Dear colleague,

The electron continuity matrix of a pn junction, written in Slotboom variables on a uniform mesh, has a condition number that grows exponentially with the potential step. Two unknowns show the mechanism in closed form, and four unknowns give the full exponential bound.

**From the current to the matrix**

Let $\psi$ be the electrostatic potential, $V_T=k_BT/q$ with $q>0$ the elementary charge, and $\varphi=\psi/V_T$. I assume Boltzmann statistics, the Einstein relation, constant diffusivity $D$, constant intrinsic density $n_i$, steady state and no recombination. The potential is prescribed. The Slotboom variable $u$ is defined by $n=n_i e^{\varphi}u$, and it turns the electron current into a pure gradient:

$$J=qD\,(n'-n\varphi')=qDn_i\,e^{\varphi}u' .$$

On a mesh edge of length $h$, take $J$ constant and $\varphi$ linear. Dividing by $e^{\varphi}$ and integrating over the edge gives

$$J_{i+1/2}=\frac{qDn_i}{h}\,w_{i+1/2}\,(u_{i+1}-u_i),\qquad
w_{i+1/2}=\frac{h}{\int e^{-\varphi}dx}=\frac{\varphi_{i+1}-\varphi_i}{e^{-\varphi_i}-e^{-\varphi_{i+1}}} .$$

An edge at constant potential has the limiting weight $w=e^{\varphi}$. The balance $-(J_{i+1/2}-J_{i-1/2})/h=0$ then gives a symmetric tridiagonal matrix $A$. Apart from a common factor, its diagonal entries are $w_{i-1/2}+w_{i+1/2}$ and its off-diagonal entries are $-w_{i+1/2}$. With $u$ fixed at both contacts, $A$ is positive definite.

**The general bound**

For a symmetric positive definite matrix the condition number in the Euclidean norm is $\kappa=\lambda_{\max}/\lambda_{\min}$. The Rayleigh quotient of the unit vector at node $i$ is $A_{ii}$, and every Rayleigh quotient lies between $\lambda_{\min}$ and $\lambda_{\max}$. Hence

$$\kappa(A)\ \ge\ \frac{\max_i A_{ii}}{\min_i A_{ii}} .$$

Suppose one interior node and both its neighbours sit at the p-side potential $\varphi_p$, and another such group sits at the n-side potential $\varphi_n=\varphi_p+\delta$, with $\delta>0$. Their diagonal entries are $2e^{\varphi_p}$ and $2e^{\varphi_n}$, so

$$\kappa(A)\ge r,\qquad r=e^{\delta}=e^{\Delta\psi/V_T},$$

whatever the potential does between the two groups.

**Your junction in numbers**

Take a model semiconductor junction at 500 K with fully ionised doping $N_A=N_D=N$ of 10¹⁶ cm⁻³ and an assumed intrinsic density of 2 × 10¹⁴ cm⁻³. In equilibrium $np=n_i^2$. Neutrality on the n side requires $n-n_i^2/n=N$, so $y=n/n_i$ obeys

$$y-\frac1y=\frac{N}{n_i},\qquad y=\frac{N}{2n_i}+\sqrt{\frac{N^2}{4n_i^2}+1}.$$

By symmetry the electron density on the p side is $n_i/y$. The density ratio is therefore $r=y^2$, and squaring the neutrality condition gives

$$r+\frac1r=\frac{N^2}{n_i^2}+2 .$$

Since $r>1$, it follows that $r>N_AN_D/n_i^2$, and the two agree to leading order when $N\gg n_i$. Here $N_AN_D/n_i^2$ is 2500 and $r$ is 2502. The thermal voltage is 0.0431 V and the built-in step is 0.337 V, or $\delta$ = 7.82.

**Two unknowns, solved completely**

Use four mesh nodes. The left contact and node 1 are at $\varphi_p$; node 2 and the right contact are at $\varphi_n$. The whole step falls on the middle edge. After division by $e^{\varphi_p}$ the three edge weights are $1$, $s$ and $r$, with

$$s=\frac{\delta}{1-e^{-\delta}},\qquad
A=\begin{pmatrix}1+s&-s\\-s&r+s\end{pmatrix}.$$

The eigenvalues and the determinant are

$$\lambda_\pm=\tfrac12\left[1+r+2s\pm\sqrt{(r-1)^2+4s^2}\right],\qquad \det A=r(1+s)+s,$$

and therefore

$$\kappa=\frac{\lambda_+}{\lambda_-}=\frac{\lambda_+^2}{r(1+s)+s}.$$

For large $\delta$, $s-\delta\to0$ and $s/r\to0$. The larger eigenvalue lies between $r+s$ and the trace $1+r+2s$, so $\lambda_+/r\to1$. The result is

$$\kappa\simeq\frac{e^{\delta}}{1+\delta}.$$

The growth is exponential, but a factor $1+\delta$ is missing from $e^\delta$. The reason is visible in the first diagonal entry: node 1 touches the junction edge, whose weight $s$ raises that entry from $2$ to $1+s$. The general bound for this matrix is correspondingly $(r+s)/(1+s)$, which is 284.3 here, while the exact condition number is 285.1.

The inverse matrix shows what this means for an error. Put the same small error $\varepsilon$ into the balance equation at one node. At node 1 it changes $u_1$ by $\varepsilon(r+s)/\det A$; at node 2 it changes $u_2$ by $\varepsilon(1+s)/\det A$. The p-side value responds more strongly by precisely the ratio of the diagonal entries. Few electrons there mean a small conductance, so a given current error needs a large change in $u$.

**Four unknowns, the full exponential**

Add one flat edge on each side. The weights become $1,1,s,r,r$, and

$$B=\begin{pmatrix}2&-1&0&0\\-1&1+s&-s&0\\0&-s&s+r&-r\\0&0&-r&2r\end{pmatrix}.$$

For $\delta>0$ the inequality $1-e^{-\delta}<\delta$ gives $s>1$. Writing $s=r\delta/(r-1)$ and using $\delta<e^\delta-1=r-1$ gives $s<r$. The smallest diagonal entry is thus $2$ and the largest is $2r$. Their ratio is exactly $r=e^\delta$, and the chain of inequalities is complete:

$$\kappa(B)\ \ge\ e^{\Delta\psi/V_T}\ >\ \frac{N_AN_D}{n_i^2}.$$

This is the smallest mesh with a flat group on each side, because each group needs three nodes and the two groups cannot share one.

**Removing the scale difference**

Let $S$ be the diagonal part of $A$. Solve for $v=S^{1/2}u$ with the matrix $S^{-1/2}AS^{-1/2}$. For two unknowns this matrix has unit diagonal and off-diagonal entries $-c$, so

$$c=\frac{s}{\sqrt{(1+s)(r+s)}},\qquad \kappa_{\rm scaled}=\frac{1+c}{1-c}.$$

Because $c^2<s/r$, the scaled condition number tends to 1 as $\delta$ grows. The exponential in this model comes from the units in which the unknowns are measured, and diagonal scaling removes it. The same scaling applied to $B$ gives the last column of the table.

The plot below shows the condition number for two unknowns against $\delta$, before and after scaling, with the bound $e^\delta$ for meshes with flat groups and your junction marked at $\delta$ = 7.82. For large steps the unscaled $\kappa$ follows $e^\delta/(1+\delta)$ and stays below $e^\delta$, while the scaled one approaches 1.

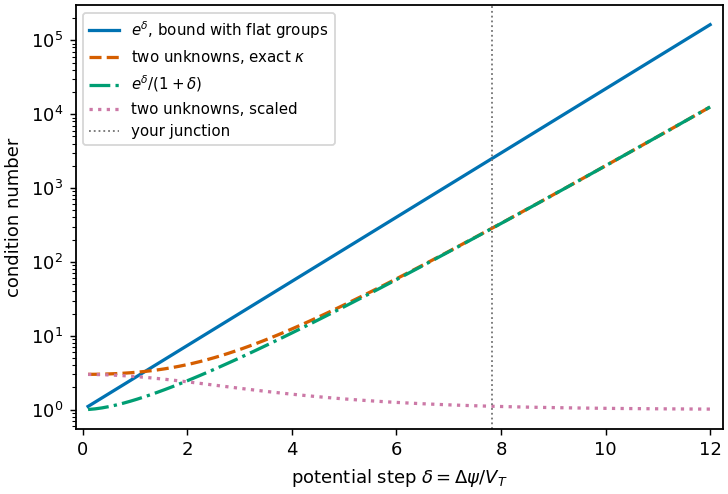

| Model | Diagonal ratio | $\kappa$ | $\kappa$ after scaling |
|---|---:|---:|---:|
| two unknowns | 284.3 | 285.1 | 1.111 |
| four unknowns | 2502 | 3531 | 5.854 |

**Holes and reverse bias**

For holes, set $p=n_ie^{-\varphi}v_p$. The weights of flat edges become $e^{-\varphi}$, the small entries move to the n side, and the bound $e^\delta$ is unchanged.

If a reverse bias $V_R$ falls wholly between the two flat groups, then $\Delta\psi$ increases by $V_R$ and the bound is multiplied by $e^{V_R/V_T}$. For 1 V at the same temperature, the lower bound on the unscaled condition number rises from 2502 to 3.00 × 10¹³.